\section{Number of unknowns after elimination of the odd harmonics}

\subsection{Premises and conventions}

The electron distribution $f(\mathbf r,\mathbf p)$ is expanded in spherical harmonics of the direction of the momentum, and the coefficients of odd degree are removed from the discretised Boltzmann equation by block elimination. The size of the remaining system is derived from the following premises.

\begin{itemize}
\item[(P1)] The state is stationary, there is no magnetic field, and the electrons are non-degenerate, so that scattering is linear in $f$. The band edge $E_c(\mathbf r)$, which contains the electrostatic potential energy and the composition-dependent band offset, is a given differentiable function.
\item[(P2)] There is one isotropic parabolic valley of constant mass $m^*$. With $\mathbf p=p\,\mathbf n$ and $|\mathbf n|=1$, the kinetic energy is $\varepsilon=\tfrac12p^2/m^*$, the speed is $v=p/m^*$, and the force is $\mathbf F=-\nabla E_c$.
\item[(P3)] Elastic scattering has a rate per unit solid angle $w(\mathbf r,\varepsilon,\mu)\ge0$ that is an integrable function of the cosine $\mu=\mathbf n\cdot\mathbf n'$ of the scattering angle. Inelastic scattering changes the energy by fixed amounts, is independent of the initial and final directions, and has the total rate $\Gamma(\mathbf r,\varepsilon)\ge0$.
\item[(P4)] Contacts are regions in which $f$ relaxes at a rate $\gamma(\mathbf r)>0$ towards a given isotropic distribution $f_c$. Elsewhere $\gamma=0$.
\item[(P5)] At every position and every energy $\varepsilon>0$, at least one of $\gamma$, $\Gamma$ and the total elastic rate is positive.
\item[(P6)] The expansion retains all real orthonormal harmonics $Y_{lm}$ with $0\le l\le L$ and $-l\le m\le l$, and the order $L$ is odd. No symmetry of the device is used to discard harmonics.
\end{itemize}

A harmonic is called even or odd according to its degree $l$. A single index $a=(l_a,m_a)$ labels the harmonics, with $a=0$ for $Y_{00}=1/\sqrt{4\pi}$, and $i=1,2,3$ labels Cartesian components.

Under (P1)--(P4) the Boltzmann equation is
\begin{equation}
v\,\mathbf n\cdot\nabla_{\mathbf r}f+\mathbf F\cdot\nabla_{\mathbf p}f=Qf-\gamma\,(f-f_c),
\label{eq:bte}
\end{equation}
with the scattering operator
\begin{equation}
Qf=\int w\,[f(\mathbf n')-f(\mathbf n)]\,d\Omega'-\Gamma f+\sum_j c_j\,\bar f(\mathbf r,\varepsilon+\eta_j).
\label{eq:Q}
\end{equation}
Here $\bar f$ is the mean of $f$ over directions, and $\eta_j$ is the energy, of either sign, that an electron loses in process $j$. The coefficient $c_j(\mathbf r,\varepsilon)$ contains the transition strength and the density of initial states, and it vanishes for $\varepsilon+\eta_j\le0$.

\subsection{Streaming at fixed total energy}

Introduce the total energy $H=E_c(\mathbf r)+\varepsilon$ and write $f(\mathbf r,\mathbf p)=\tilde f(\mathbf r,H,\mathbf n)$. In polar coordinates $\nabla_{\mathbf p}=\mathbf n\,\partial_p+p^{-1}\nabla_{\mathbf n}$, where $\nabla_{\mathbf n}$ is the tangential gradient on the unit sphere. Since $\nabla_{\mathbf r}H=-\mathbf F$ and $\partial_pH=v$, the chain rule gives
\begin{equation}
\nabla_{\mathbf r}f=\nabla_{\mathbf r}\tilde f-\mathbf F\,\partial_H\tilde f,
\qquad
\nabla_{\mathbf p}f=v\,\mathbf n\,\partial_H\tilde f+\frac1p\nabla_{\mathbf n}\tilde f .
\end{equation}
On the left of Eq.~\eqref{eq:bte} the two terms $\mp v\,(\mathbf n\cdot\mathbf F)\,\partial_H\tilde f$ cancel. With the tilde dropped and all spatial derivatives taken at fixed $H$ from here on,
\begin{equation}
v\,\mathbf n\cdot\nabla f+\frac1p\,\mathbf F\cdot\nabla_{\mathbf n}f=Qf-\gamma\,(f-f_c).
\label{eq:bteH}
\end{equation}
The left side, the streaming term, therefore does not connect different total energies.

Insert the truncated expansion
\begin{equation}
f(\mathbf r,H,\mathbf n)=\sum_{l_b\le L}f_b(\mathbf r,H)\,Y_b(\mathbf n),
\end{equation}
multiply by a retained harmonic $Y_a$ and integrate over the sphere. By (P2), $v$ and $p$ do not depend on $\mathbf n$, so the streaming term produces the constant matrices
\begin{equation}
A^i_{ab}=\int Y_a\,n_i\,Y_b\,d\Omega,
\qquad
B^i_{ab}=\int Y_a\,(\nabla_{\mathbf n}Y_b)_i\,d\Omega .
\end{equation}

To find their non-zero entries, let $l=l_b$ and extend $Y_b$ to the homogeneous harmonic polynomial $\Phi(\mathbf x)=|\mathbf x|^lY_b(\mathbf x/|\mathbf x|)$ of an auxiliary vector $\mathbf x$. Define
\begin{equation}
V_i=\frac{1}{2l+1}\frac{\partial\Phi}{\partial x_i},
\qquad
U_i=x_i\Phi-|\mathbf x|^2V_i .
\end{equation}
Differentiation commutes with the Laplacian, so $V_i$ is harmonic and homogeneous of degree $l-1$; for $l=0$ it is zero. The product rule and Euler's theorem for homogeneous functions give
\begin{equation}
\nabla_{\mathbf x}^2(x_i\Phi)=2\frac{\partial\Phi}{\partial x_i},
\qquad
\nabla_{\mathbf x}^2\bigl(|\mathbf x|^2V_i\bigr)=[6+4(l-1)]\,V_i=2\frac{\partial\Phi}{\partial x_i}.
\end{equation}
Hence $U_i$ is harmonic and homogeneous of degree $l+1$. On the unit sphere the radial derivative of $\Phi$ is $lY_b$, and the tangential gradient is the full gradient minus its radial part. It follows that
\begin{equation}
n_iY_b=U_i+V_i,
\qquad
(\nabla_{\mathbf n}Y_b)_i=(2l+1)V_i-l\,n_iY_b=(l+1)V_i-l\,U_i .
\end{equation}
Harmonics of different degree are orthogonal. Thus $A^i_{ab}=0$ unless $l_a=l_b\pm1$, and
\begin{equation}
B^i_{ab}=
\begin{cases}
(l_b+1)\,A^i_{ab}, & l_a=l_b-1,\\
-l_b\,A^i_{ab}, & l_a=l_b+1,\\
0, & \text{otherwise}.
\end{cases}
\label{eq:select}
\end{equation}
Streaming connects even coefficients with odd ones and has no entry between two coefficients of equal parity.

\subsection{The scattering block}

The elastic kernel depends on the two directions through $\mu$ alone, so the Funk--Hecke theorem applies:
\begin{equation}
\int w(\mathbf n\cdot\mathbf n')\,Y_{lm}(\mathbf n')\,d\Omega'
=2\pi\,Y_{lm}(\mathbf n)\int_{-1}^{1}w(\mu)\,P_l(\mu)\,d\mu ,
\end{equation}
where $P_l$ is the Legendre polynomial with $P_l(1)=1$. The case $l=0$ gives the total elastic rate $2\pi\int_{-1}^1 w\,d\mu$, which multiplies $-f(\mathbf n)$ in Eq.~\eqref{eq:Q}. The inelastic gain term and $\gamma f_c$ are isotropic, so their projections vanish for $a\ne0$. Collecting the remaining terms defines the relaxation rate of degree $l$,
\begin{equation}
\nu_l=\gamma+\Gamma+2\pi\int_{-1}^{1}w(\mu)\,[1-P_l(\mu)]\,d\mu .
\label{eq:nu}
\end{equation}
With $\bar f=f_0Y_{00}$, the projection of Eq.~\eqref{eq:bteH} on $Y_a$ becomes
\begin{equation}
\begin{split}
\sum_{b,i}\Bigl(vA^i_{ab}\,\partial_if_b+\frac{F_i}{p}B^i_{ab}\,f_b\Bigr)+\nu_{l_a}f_a
\qquad\qquad\\
=\delta_{a0}\Bigl[\sum_jc_j\,f_0(\mathbf r,H+\eta_j)+\sqrt{4\pi}\,\gamma f_c\Bigr].
\end{split}
\label{eq:proj}
\end{equation}

For $l\ge1$, $P_l$ is a non-constant polynomial with $|P_l|\le1$ on $[-1,1]$. The factor $1-P_l$ is therefore non-negative and vanishes at finitely many points, and the integral in Eq.~\eqref{eq:nu} is positive whenever the total elastic rate is positive. Together with (P5) this gives
\begin{equation}
\nu_l>0\qquad\text{for all } l\ge1 .
\label{eq:pos}
\end{equation}

\subsection{Discrete system}

Three further premises specify the discretisation.

\begin{itemize}
\item[(D1)] The total energy takes finitely many levels of spacing $\Delta H$, and each $\eta_j$ is a multiple of $\Delta H$. A \emph{point} is a pair of a grid position and a level at which $\varepsilon>0$. All even coefficients are stored at $N_e$ points and all odd coefficients at $N_o$ points. Equation~\eqref{eq:proj} for index $a$ is imposed wherever $f_a$ is stored.
\item[(D2)] In the streaming term, $\partial_if_b$ and $f_b$ are replaced by linear combinations of stored values of $f_b$ at neighbouring positions on the same level. A value that is missing, beyond the device boundary or where $\varepsilon\le0$, is replaced by given data or by a linear combination of stored coefficients of the same degree on that level.
\item[(D3)] Scattering and contact terms are evaluated at the position at which the equation is imposed. Transitions to and from energies above the highest level are omitted, both from the gain term and from $\Gamma$, and (P5) is assumed to hold at every point for the rates that remain.
\end{itemize}

Specular reflection at a wall satisfies (D2), because a reflection maps a harmonic polynomial to a harmonic polynomial of the same degree.

Collect the even unknowns in a vector $\mathbf f_e$, the odd unknowns in $\mathbf f_o$, and the contact sources and boundary data in $\mathbf b_e$ and $\mathbf b_o$. The discrete equations are
\begin{equation}
M\begin{pmatrix}\mathbf f_e\\ \mathbf f_o\end{pmatrix}
=\begin{pmatrix}\mathbf b_e\\ \mathbf b_o\end{pmatrix},
\qquad
M=\begin{pmatrix}S&T_{eo}\\ T_{oe}&D\end{pmatrix}.
\label{eq:block}
\end{equation}
By Eq.~\eqref{eq:select} and (D2), all streaming entries lie in $T_{eo}$ and $T_{oe}$. The block $S$ contains the even rates and the inelastic gain terms, which connect the coefficients $f_0$ on different levels. By Eq.~\eqref{eq:proj} and (D3), the odd scattering block $D$ is diagonal, and at each point it contains each odd rate $\nu_l$ with multiplicity $2l+1$.

Call a matrix \emph{locally invertible} if it is block diagonal with one invertible block for each point. Equation~\eqref{eq:pos} shows that $D$ is locally invertible, and its inverse is the diagonal matrix of the relaxation times $1/\nu_l$.

\subsection{Elimination}

The second row of Eq.~\eqref{eq:block} gives
\begin{equation}
\mathbf f_o=D^{-1}\,(\mathbf b_o-T_{oe}\,\mathbf f_e).
\label{eq:back}
\end{equation}
Substitution into the first row leaves a system for the even unknowns whose matrix is the Schur complement of $D$:
\begin{equation}
R\,\mathbf f_e=\mathbf b_e-T_{eo}D^{-1}\mathbf b_o,
\qquad
R=S-T_{eo}D^{-1}T_{oe}.
\label{eq:schur}
\end{equation}
Conversely, any solution of Eq.~\eqref{eq:schur}, completed by Eq.~\eqref{eq:back}, satisfies both rows of Eq.~\eqref{eq:block}. The solutions of the two systems thus correspond one to one, and the elimination adds no error to those of truncation and discretisation. Block multiplication verifies the factorisation
\begin{equation}
M=\begin{pmatrix}\mathbb 1&T_{eo}D^{-1}\\ 0&\mathbb 1\end{pmatrix}
\begin{pmatrix}R&0\\ T_{oe}&D\end{pmatrix},
\qquad
\det M=\det R\,\det D .
\end{equation}
Since $\det D\ne0$, the reduced system has a unique solution if and only if the full system has one.

Local invertibility also fixes the pattern of $R$. Each entry of $T_{eo}D^{-1}T_{oe}$ is a sum of products of two streaming entries that meet at one odd unknown, divided by the rate of that unknown. A non-zero entry therefore joins even unknowns on the same level that are neighbours of a common odd point. By Eq.~\eqref{eq:select}, their degrees are equal or differ by two. The couplings between levels in $R$ are those already present in $S$.

For $L=1$ the elimination can be written out before discretisation. Put $f=\phi+\mathbf n\cdot\mathbf g$, so that $\nabla_{\mathbf n}f=\mathbf g-\mathbf n\,(\mathbf n\cdot\mathbf g)$. The mean of $n_in_k$ over the sphere is $\delta_{ik}/3$, and the means of odd products vanish. The three odd equations then give $\mathbf g=-(v/\nu_1)\nabla\phi$. Because $p\,\nabla p=m^*\mathbf F$ at fixed $H$, the streaming term of the even equation is
\begin{equation}
\frac v3\,\nabla\cdot\mathbf g+\frac{2}{3p}\,\mathbf F\cdot\mathbf g
=\frac{v}{3p^2}\,\nabla\cdot(p^2\mathbf g)
=-\frac1p\,\nabla\cdot\Bigl(p\,\frac{v^2}{3\nu_1}\,\nabla\phi\Bigr).
\end{equation}
Four first-order equations have become one second-order equation for $\phi$, with the diffusion coefficient $v^2/(3\nu_1)$.

\subsection{Counting the unknowns}

Degree $l$ contains $2l+1$ harmonics, so the expansion has
\begin{equation}
h=\sum_{l=0}^{L}(2l+1)=L(L+1)+(L+1)=(L+1)^2
\end{equation}
harmonics in all. Write the odd order as $L=2\kappa+1$. The even degrees are $l=2k$ and the odd degrees are $l=2k+1$, both with $k=0,\dots,\kappa$. Using $\sum_{k=0}^{\kappa}k=\kappa(\kappa+1)/2$, the numbers of even and odd harmonics are
\begin{align}
h_e&=\sum_{k=0}^{\kappa}(4k+1)=(\kappa+1)(2\kappa+1)=\frac{L(L+1)}{2},
\label{eq:he}\\
h_o&=\sum_{k=0}^{\kappa}(4k+3)=(\kappa+1)(2\kappa+3)=\frac{(L+1)(L+2)}{2}.
\label{eq:ho}
\end{align}
Their sum is $(L+1)^2$, and the odd harmonics outnumber the even ones by $L+1$.

By (D1), the full system has $h_eN_e+h_oN_o$ unknowns and the reduced system has $h_eN_e$. After cancellation of the common factor $(L+1)/2$, the fraction of unknowns that remains is
\begin{equation}
\rho=\frac{h_eN_e}{h_eN_e+h_oN_o}=\frac{L}{L+(L+2)\,N_o/N_e}.
\label{eq:general}
\end{equation}
If both parities are stored at the same number of points, $N_o=N_e$, the grid drops out:
\begin{equation}
\boxed{\;\rho_L=\frac{h_e}{h}=\frac{L}{2(L+1)}\;}
\label{eq:result}
\end{equation}
This result holds under (P1)--(P6) and (D1)--(D3) with $N_o=N_e$. It is also the fraction of the coefficient functions $f_a(\mathbf r,H)$ that remain, whatever the grid.

The form $\rho_L=\tfrac12-1/[2(L+1)]$ shows that the fraction rises monotonically from $1/4$ at $L=1$ and approaches $1/2$ from below. The restriction to odd order is needed for this. Raising the order to the even value $L'=L+1$ adds $2(L+1)+1$ even harmonics and no odd ones, which makes $(L'+1)(L'+2)/2$ even harmonics and a fraction $(L'+2)/[2(L'+1)]$, greater than $1/2$.

\subsection{Third-order expansion of a model SiGe bipolar transistor}

Take $L=3$ for a model npn transistor with a graded SiGe base. The grid, the band-edge profile and the elastic rate below are assumed parameters, and the results are those of this model. The expansion has $h=16$ harmonics, of which $h_e=6$ belong to $l=0,2$ and $h_o=10$ to $l=1,3$.

Assume the forward-peaked elastic kernel
\begin{equation}
w(\mu)=\frac{3\nu_{\rm el}}{16\pi}\,(1+\mu)^2
\end{equation}
with a total rate $\nu_{\rm el}=20\ \mathrm{ps}^{-1}$ at all points. The integrals of $(1+\mu)^2P_l(\mu)$ over $[-1,1]$ are $8/3$, $4/3$ and $0$ for $l=0$, $1$ and $3$. Equation~\eqref{eq:nu} then gives $\nu_1=\gamma+\Gamma+\nu_{\rm el}/2$ and $\nu_3=\gamma+\Gamma+\nu_{\rm el}$. For any contact arrangement and any inelastic rates allowed by the premises, $\nu_1\ge10\ \mathrm{ps}^{-1}$ and $\nu_3\ge20\ \mathrm{ps}^{-1}$. Thus $D$ is locally invertible, and no entry of $D^{-1}$ exceeds $100$~fs.

The rectangular grid consists of planes of $N_x\times N_y$ nodes, with the assumed sizes $N_x=30$ and $N_y=20$, stacked from emitter to collector. The band edge is constant within each plane:
\begin{itemize}
\item the emitter has an assumed number $J_E=20$ of planes with $E_c=0$;
\item the base has an assumed number $J_B=20$ of planes with $E_c=E_B-js_B$, $j=1,\dots,J_B$, where the assumed offset is $E_B=200$~meV and the assumed step $s_B=5$~meV represents the germanium grading;
\item the collector has an assumed number $J_C=40$ of planes with $E_c=E_B-J_Bs_B-js_C$, $j=1,\dots,J_C$, where the assumed step is $s_C=20$~meV.
\end{itemize}
The levels lie at the half-odd-integer multiples of the assumed spacing $\Delta H=5$~meV below the assumed cutoff $H_{\max}=600$~meV. Since $H_{\max}$ and all values of $E_c$ are multiples of $\Delta H$, a node carries $(H_{\max}-E_c)/\Delta H$ points. Summing the arithmetic series along one column of nodes gives
\begin{equation}
\begin{split}
C=\frac{1}{\Delta H}\Bigl\{&J_EH_{\max}
+J_B\Bigl[H_{\max}-E_B+\frac{J_B+1}{2}s_B\Bigr]\\
&+J_C\Bigl[H_{\max}-E_B+J_Bs_B+\frac{J_C+1}{2}s_C\Bigr]\Bigr\}=11490
\end{split}
\end{equation}
points, and the device has $N_e=N_xN_yC=6.894 \times 10^{6}$ points.

With both parities stored on the nodes, the full system has $hN_e=1.103 \times 10^{8}$ unknowns. Elimination removes $6.894 \times 10^{7}$ of them and leaves $h_eN_e=4.136 \times 10^{7}$, the fraction $\rho_3=0.375$ of Eq.~\eqref{eq:result}.

For a staggered arrangement on the same grid, store all odd coefficients at the midpoints of the edges instead, on each level that both end nodes carry, and take $E_c$ there as the mean of the end values. An edge between two planes then carries the smaller of their two point counts. The count per node is $k_E=120$ in the emitter, falls to $k_1=81$ in the first base plane, and rises from there to $k_C=260$ in the last collector plane. Each such edge therefore takes the count of the plane on its emitter side, except that the emitter--base edge takes $k_1$ in place of $k_E$, and the last plane starts no edge. Adding the edges within the planes gives
\begin{equation}
\begin{split}
N_o={}&[(N_x-1)N_y+N_x(N_y-1)]\,C\\
&+N_xN_y\,(C-k_C-k_E+k_1)=1.993 \times 10^{7},
\end{split}
\end{equation}
so that $N_o/N_e=2.89$. The full staggered system has $2.406 \times 10^{8}$ unknowns. Elimination leaves the same $4.136 \times 10^{7}$ even unknowns as before, which by Eq.~\eqref{eq:general} is the smaller fraction $\rho=0.172$.

The remaining fraction rises most steeply at the lowest orders and then levels off, as the plot of Eq.~\eqref{eq:general} against $L$ on this grid shows; the curves apply at odd $L$ only. With both parities on the nodes it approaches $1/2$ from below. The staggered arrangement, with $N_o/N_e=2.89$, leaves a smaller fraction at every order and approaches $N_e/(N_e+N_o)=0.257$.

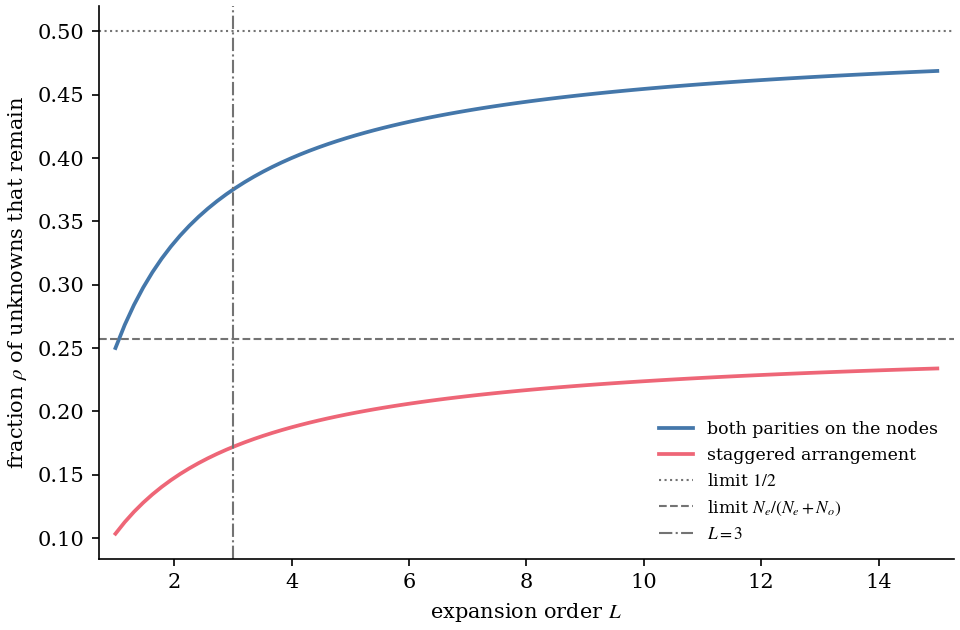

